**Student:** For the axial polar mode we found, in Gaussian units and with $q$ standing for $|q|$,

$$\Delta\equiv\omega_{\rm LO}^2-\omega_0^2=\frac{A\,q^2v(q)}{1+\alpha_{\rm 1D}\,q^2v(q)},\qquad A=\frac{Z^{*2}}{a\mu},$$

with $v=2K_0(qR)$. But a BN nanotube is hollow. Where did we say where the atoms sit?

**Lecturer:** In the kernel. Take an isolated, thin-walled continuum tube of radius $R$, with axial displacement $ue^{iqz}$ uniform around the circumference and no radial polarisation. The mode charge $Z^*$ and reduced mass $\mu$ per period $a$, the electronic polarisability per length $\alpha_{\rm 1D}$ and the zero-field frequency $\omega_0$ are taken independent of $q$.

The dipole per length is $P=Z^*u/a+\alpha_{\rm 1D}E$. Its charge, $-iqP$ per length, creates the potential $-iqvP$ and hence the axial field $E=-q^2vP$. Eliminating $E$ from $\mu(\omega_0^2-\omega_{\rm LO}^2)u=Z^*E$ gives your formula for any $v$.

Now, $2K_0(qd)$ is the Fourier transform of $1/\sqrt{z^2+d^2}$. Setting $d=R$ puts the charge on the wall and reads the field *on the axis*. That is the assumption.

**Student:** But the ions feel the field on the wall!

**Lecturer:** Then drop it. Two lines along the wall, an angle $\varphi$ apart, are separated by $2R\sin(\varphi/2)$. Averaging with Graf's addition theorem for the modified Bessel functions gives

$$v_{\rm wall}=\frac1{2\pi}\int_0^{2\pi}2K_0\!\left(2qR\sin\frac\varphi2\right)d\varphi=2I_0(qR)K_0(qR).$$

Write $s=2\alpha_{\rm 1D}q^2K_0(qR)$. Then $\Delta_{\rm axis}=(A/\alpha_{\rm 1D})\,s/(1+s)$, and $\Delta_{\rm wall}$ follows on replacing $s$ by $sI_0$. The relative correction is

$$\delta=\frac{\Delta_{\rm wall}}{\Delta_{\rm axis}}-1=\frac{I_0-1}{1+sI_0}\simeq\frac{(qR)^2}{4(1+s)},$$

where the last step uses $I_0\simeq1+(qR)^2/4$ for $qR\ll1$. Since $I_0>1$, the mode stiffens.

**Student:** Couldn't I absorb that into an effective radius $R'$?

**Lecturer:** No. At small $q$, $K_0(qR)\simeq L\equiv\ln(2/qR)-\gamma$, with $\gamma$ Euler's constant. Changing the radius adds $-2\ln(R'/R)$ to the kernel as $q\to0$, whereas our correction vanishes there. Matching forces $R'=R$.

**Student:** Then is the singularity at $\Gamma$ in danger?

**Lecturer:** Compare the leading terms:

$$\Delta_{\rm axis}\simeq2Aq^2L,\qquad \Delta_{\rm wall}-\Delta_{\rm axis}\simeq\tfrac12AR^2q^4L.$$

The first has zero slope at $\Gamma$ and a logarithmically divergent curvature, $A(4L-6)$. The second contributes neither slope nor curvature there.

**Student:** And away from $\Gamma$? Give me numbers.

**Lecturer:** Take a model single-wall BN tube with these assumed parameters: $R=0.4$ nm, $a=0.43$ nm, $N=20$ BN pairs per period, mode charge $Z_0=2.7\,e$ per pair, $\alpha_{\rm 1D}=0.25$ nm² and $\hbar\omega_0=170$ meV. Masses of 10.81 and 14.01 amu give a pair reduced mass $m=6.10$ amu, and $Z^*=NZ_0$, $\mu=Nm$.

| $qR$ | $s$ | $\delta$ (%) | $(qR)^2/[4(1+s)]$ (%) | $\hbar\omega_{\rm LO}$, axis kernel (meV) | Rise with wall kernel (meV) |
|---|---|---|---|---|---|
| 0.1 | 0.0758 | 0.232 | 0.232 | 172.8 | 0.0063 |
| 0.5 | 0.722 | 3.59 | 3.63 | 185.8 | 0.54 |
| 1 | 1.32 | 9.98 | 10.8 | 191.1 | 2.0 |

**Student:** In the last row the kernel grows by 27%. Why is $\delta$ smaller?

**Lecturer:** The stronger kernel also strengthens the electronic screening, which divides that growth by $1+sI_0=2.67$. In this model the correction to $\Delta$ is therefore below one percent at $qR=0.1$ and about a tenth at $qR=1$.

The reduced wavevector $qR$ varies in this plot of $\delta$, its small-$qR$ form and the kernel's growth $I_0-1$, with $R=0.4$ nm and $\alpha_{\rm 1D}=0.25$ nm² held fixed. All three vanish together at $\Gamma$, but as $qR$ grows, screening holds $\delta$ ever further below $I_0-1$. You can also see that $(qR)^2/[4(1+s)]$ follows $\delta$ closely up to about $qR=0.5$ and overshoots beyond, giving 10.8% against 9.98% at $qR=1$.

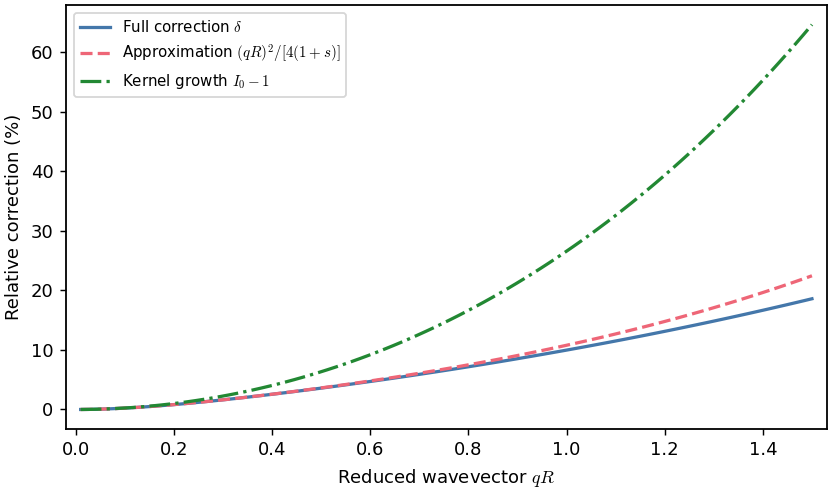

